# Loss of reversible bond energy by adsorption of humid air

**Result.** Water at partial pressure $p$ adsorbs by Langmuir's law on both surfaces that a bond exposes when it opens, and does not enter the closed interface. The reversible separation energy per unit bonded area is then

$$W(p)=W(0)-2N_s kT\ln(1+Kp).$$

Here $N_s$ is the number of adsorption sites per unit area of one surface, $K$ the Langmuir constant, $T$ the temperature and $k$ Boltzmann's constant.

## 1. Premises and conventions

**System.** Two oxide-covered wafers are bonded over an area $A$. Humid air surrounds them. Temperature $T$ and total gas pressure $P$ are held fixed by a thermostat and a piston.

**Initial state.** The interface is closed over $A$.

**Final state.** The area $A$ is open. The two new surfaces, each of area $A$, are so far apart that they do not interact. The wafers carry no elastic energy in either state.

**Premises.**

1. The opening is reversible: mechanical and adsorption equilibrium hold at every stage.
2. The air is an ideal gas mixture. Its water has partial pressure $p$. The other components do not adsorb.
3. The gas reservoir is so large that the opening leaves $p$ unchanged.
4. The closed interface exchanges no water with the gas, and its free energy does not depend on $p$ at fixed $T$ and $P$.
5. Both new surfaces are alike. Each has $N_s$ sites per unit area, and a site holds at most one molecule.
6. Langmuir's law holds at all partial pressures from zero to $p$, with $K$ independent of pressure:

$$\theta=\frac{\Gamma}{N_s}=\frac{Kp}{1+Kp}.$$

**Conventions.**

- $\Gamma$ is the number of adsorbed molecules per unit area of one surface; $\theta$ is the coverage.
- The adsorbed layer is assigned no volume.
- $\mu$ is the chemical potential of water per molecule.
- $W$ is the net work of the loading device per unit area, positive when the device gives energy to the system.
- $W(0)$ is the separation energy in dry air at the same $T$ and $P$.

## 2. Work equals a change of Gibbs energy

Take wafers, adsorbed layers and gas together as one closed system. Its energy changes by heat, by piston work and by the work $\delta w$ of the loading device. For a reversible step,

$$dU=T\,dS-P\,dV+\delta w.$$

Define $G=U-TS+PV$. At fixed $T$ and $P$,

$$dG=dU-T\,dS+P\,dV=\delta w.$$

Integration from the closed to the open state gives

$$A\,W(p)=G_{\text{open}}-G_{\text{closed}}.$$

The right side depends on the two end states. Forces at intermediate gaps therefore need no separate calculation.

The total $G$ has three parts: the wafers with bare surfaces, the adsorbed layers, and the gas. Each change is found in turn.

### Wafers

Let $\gamma_s$ be the free energy per area of a bare surface and $\gamma_i$ that of the closed interface. Opening the bond changes the wafer part by

$$\Delta G_{\text{wafers}}=A(2\gamma_s-\gamma_i).$$

In dry air there is no adsorbed layer and no transfer of water. This change is then the whole work, so

$$W(0)=2\gamma_s-\gamma_i.$$

By premise 4, $\gamma_i$ keeps its value in humid air. The bare-surface term $\gamma_s$ keeps its value too, because the effect of the water is counted in the layer part.

### Layers

Let $f(\Gamma)$ be the free energy per area of a surface with $\Gamma$ adsorbed molecules, minus that of the bare surface. By this definition $f(0)=0$. The two surfaces contribute

$$\Delta G_{\text{layers}}=2f(\Gamma)\,A.$$

Any change which the water causes in the oxide surface beneath it is contained in $f$.

### Gas

The layers take $2\Gamma A$ molecules from the gas. At fixed $T$ and $P$ the Gibbs–Duhem relation removes the terms with $d\mu$ for all gas components, and the amounts of the non-adsorbing components do not change. Hence $dG_{\text{gas}}=\mu\,dN_{\text{gas}}$, where $N_{\text{gas}}$ counts water molecules in the gas. By premise 3, $\mu$ is constant, and

$$\Delta G_{\text{gas}}=-2\mu\Gamma A.$$

### Sum

Adding the three parts and dividing by $A$,

$$W(p)=W(0)+2\omega,\qquad \omega=f(\Gamma)-\mu\Gamma.$$

The quantity $\omega$ is the change in free energy per area of one surface due to adsorption, with the loss of molecules from the gas included. It remains to find $\omega$ from Langmuir's law.

## 3. Free energy of the layer from the isotherm

Adsorption equilibrium makes $f(\Gamma)-\mu\Gamma$ stationary with respect to $\Gamma$:

$$\frac{df}{d\Gamma}=\mu.$$

For an ideal gas mixture, with reference pressure $p^\circ$,

$$\mu=\mu^\circ+kT\ln\frac{p}{p^\circ}.$$

Langmuir's law, solved for the pressure, reads

$$\theta(1+Kp)=Kp\quad\Rightarrow\quad Kp=\frac{\theta}{1-\theta}.$$

Insert this pressure into $\mu$:

$$\frac{df}{d\Gamma}=\mu^\circ-kT\ln(Kp^\circ)+kT\ln\frac{\theta}{1-\theta}.$$

Write $a=\mu^\circ-kT\ln(Kp^\circ)$, which does not depend on $\theta$. With $d\Gamma=N_s\,d\theta$ and $f(0)=0$,

$$f=N_s\int_0^\theta\left[a+kT\ln\frac{x}{1-x}\right]dx.$$

The integral of the logarithm follows from

$$\frac{d}{dx}\big[x\ln x+(1-x)\ln(1-x)\big]=\ln x+1-\ln(1-x)-1=\ln\frac{x}{1-x}.$$

The bracket on the left tends to zero as $x\to0$, so the lower limit contributes nothing. Therefore

$$f=N_s a\theta+N_s kT\big[\theta\ln\theta+(1-\theta)\ln(1-\theta)\big].$$

The first term is linear in the number of molecules. The second is $-T$ times the entropy of distributing molecules over the sites.

**Stability.** A second differentiation gives

$$\frac{d^2f}{d\Gamma^2}=\frac{kT}{N_s}\,\frac{1}{\theta(1-\theta)}>0.$$

The stationary point is thus a minimum of $f-\mu\Gamma$ at fixed $\mu$, as equilibrium requires.

## 4. The adsorption term

At equilibrium $\mu=a+kT\ln[\theta/(1-\theta)]$. Hence

$$\mu\Gamma=N_s a\theta+N_s kT\,\theta\big[\ln\theta-\ln(1-\theta)\big].$$

Subtract this from $f$. The terms in $a$ cancel, and so do the terms $\theta\ln\theta$:

$$\omega=N_s kT\big[(1-\theta)\ln(1-\theta)+\theta\ln(1-\theta)\big]=N_s kT\ln(1-\theta).$$

Langmuir's law gives the empty fraction

$$1-\theta=1-\frac{Kp}{1+Kp}=\frac{1}{1+Kp}.$$

So

$$\omega=-N_s kT\ln(1+Kp).$$

Insert $\omega$ into $W(p)=W(0)+2\omega$:

$$\boxed{W(p)=W(0)-2N_s kT\ln(1+Kp)}$$

The adsorption term counts both new surfaces. The sign is negative because $1+Kp>1$ for $p>0$: adsorption lowers the free energy of the open state and leaves the closed state as it was.

**Units.** $N_s$ is a number per area, $kT$ an energy, and $Kp$ a pure number. The loss is an energy per area.

## 5. Check by integration over pressure

Differentiate $\omega=f-\mu\Gamma$ along the equilibrium states:

$$d\omega=\frac{df}{d\Gamma}\,d\Gamma-\mu\,d\Gamma-\Gamma\,d\mu=-\Gamma\,d\mu.$$

The first two terms cancel by the equilibrium condition. This is the Gibbs adsorption equation for one surface. At fixed $T$, $d\mu=kT\,dp/p$, so

$$\frac{dW}{dp}=-\frac{2\Gamma kT}{p}=-\frac{2N_s kT\,K}{1+Kp}.$$

The factor $1/p$ cancels against the $p$ in Langmuir's law, and the integrand stays finite at zero pressure. Integration from dry air to $p$ gives

$$W(p)-W(0)=-2N_s kT\int_0^p\frac{K\,dp'}{1+Kp'}=-2N_s kT\ln(1+Kp).$$

This agrees with section 4. It also shows why premise 6 covers the whole range from zero to $p$: the loss accumulates over the entire isotherm, and the final coverage alone does not fix it unless the form of the isotherm is known.

## 6. Check by counting site states

Let one surface have $M=N_sA$ independent sites. An occupied site has partition function $q$, with the binding energy included; an empty site has partition function 1. There are $\binom{M}{N}$ ways to place $N$ molecules. In contact with a reservoir at $\mu$, the grand partition function is

$$\Xi=\sum_{N=0}^{M}\binom{M}{N}\left(q\,e^{\mu/kT}\right)^N=\left(1+q\,e^{\mu/kT}\right)^M$$

by the binomial theorem. With the ideal-gas expression for $\mu$,

$$q\,e^{\mu/kT}=Kp,\qquad K=\frac{q\,e^{\mu^\circ/kT}}{p^\circ}.$$

The mean number of molecules is

$$\langle N\rangle=kT\,\frac{\partial\ln\Xi}{\partial\mu}=M\,\frac{Kp}{1+Kp},$$

which is Langmuir's law. The grand potential per area is

$$-\frac{kT\ln\Xi}{A}=-N_s kT\ln(1+Kp)=\omega.$$

The site model thus gives both the isotherm and the loss, with the same $K$ in each.

## 7. Consequences

Denote the loss by $D=W(0)-W(p)=2N_s kT\ln(1+Kp)$.

**Low pressure.** For $Kp\to0$, $\ln(1+Kp)\to Kp$ and $\Gamma\to N_sKp$. Hence $D\to2\Gamma kT$: each adsorbed molecule lowers the separation energy by $kT$.

**High pressure.** For $Kp\to\infty$, $\ln(1+Kp)-\ln(Kp)\to0$. The coverage tends to 1, while the loss continues to grow as $2N_s kT\ln(Kp)$. The growth comes from the rising chemical potential of the gas: a molecule taken from a denser gas gives up less entropy.

The plot below shows the loss in units of $2N_s kT$ together with the coverage $\theta$; in this form both depend on $Kp$ alone. The curves merge at low pressure, where each adsorbed molecule costs $kT$. At high pressure the coverage levels off, while the loss keeps rising along a straight line on the logarithmic pressure axis.

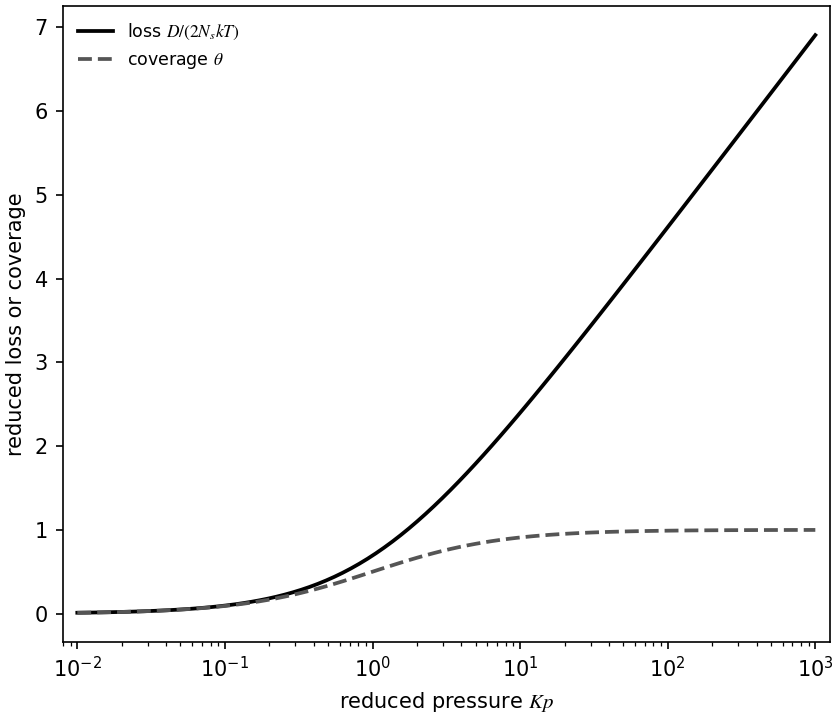

**Loss per molecule.** Division by the number adsorbed on both surfaces gives

$$\frac{D}{2\Gamma}=kT\,\frac{\ln(1+Kp)}{\theta}.$$

This is a free energy. It contains the binding energy, the entropy lost by the gas and the entropy of site occupation.

**Sign of the separation energy.** $W(p)$ is positive if

$$\ln(1+Kp)<\frac{W(0)}{2N_s kT}.$$

If the inequality is reversed, the open state has the lower Gibbs energy and the net reversible work of opening is negative.

**Delayed adsorption.** Suppose adsorption is blocked while the bond opens reversibly. The work is then $W(0)$ per area. If adsorption is afterwards released, the Gibbs energy falls by $D$ per area and no work is recovered. At fixed $T$ and $P$ this fall creates entropy $D/T$ per area. Reversible closing, during which the water leaves the surfaces, returns $W(p)$. The complete cycle therefore dissipates

$$W(0)-W(p)=D.$$

**Water in the closed interface.** Replace premise 4 by another model: the closed interface has $N_i$ independent sites per area that exchange water with the gas, with Langmuir constant $K_i$. The argument of sections 3 and 4 lowers the free energy of the closed state by $N_i kT\ln(1+K_ip)$ per area. Work is final minus initial Gibbs energy, so

$$W(p)=W(0)-2N_s kT\ln(1+Kp)+N_i kT\ln(1+K_ip).$$

For $N_i=2N_s$ and $K_i=K$ the two adsorption terms cancel. Setting $N_i=0$ restores the boxed result.

## 8. Humidity form

Let $\varphi=p/p_{\text{sat}}$ be the relative humidity as a fraction, with $p_{\text{sat}}$ the saturation pressure of water at $T$. Define the pure number $\kappa=Kp_{\text{sat}}$. Then $Kp=\kappa\varphi$ and

$$W=W(0)-2N_s kT\ln(1+\kappa\varphi).$$

With $\kappa$ given, neither $K$ nor $p_{\text{sat}}$ is needed separately.

## 9. Numerical illustration: plasma-activated oxide bond

A model plasma-activated oxide bond is opened reversibly at 298 K and 85 percent relative humidity. The premises of section 1 are applied to it. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| dry separation energy $W(0)$ | 1.5 J/m² |
| sites per area of one surface $N_s$ | 5 nm⁻² |
| $\kappa=Kp_{\text{sat}}$ | 20 |

**Step 1: reduced pressure.** $Kp=\kappa\varphi$ = 17.

**Step 2: coverage.** $\theta=Kp/(1+Kp)$ = 0.944.

**Step 3: energy scale.** The thermal energy is $kT$ = 4.11 × 10⁻²¹ J. For both surfaces, $2N_s kT$ = 0.0411 J/m².

**Step 4: loss.** The logarithm $\ln(1+Kp)$ is 2.89. The loss is

$D=2N_s kT\ln(1+Kp)$ = 0.119 J/m².

**Step 5: separation energy in humid air.**

$W=W(0)-D$ = **1.38 J/m²**.

Adsorption removes 7.93 percent of the model's dry separation energy. The loss per adsorbed molecule is 3.06 $kT$. Since $D<W(0)$, the separation energy remains positive, and the loading device must still do net work to open this model bond.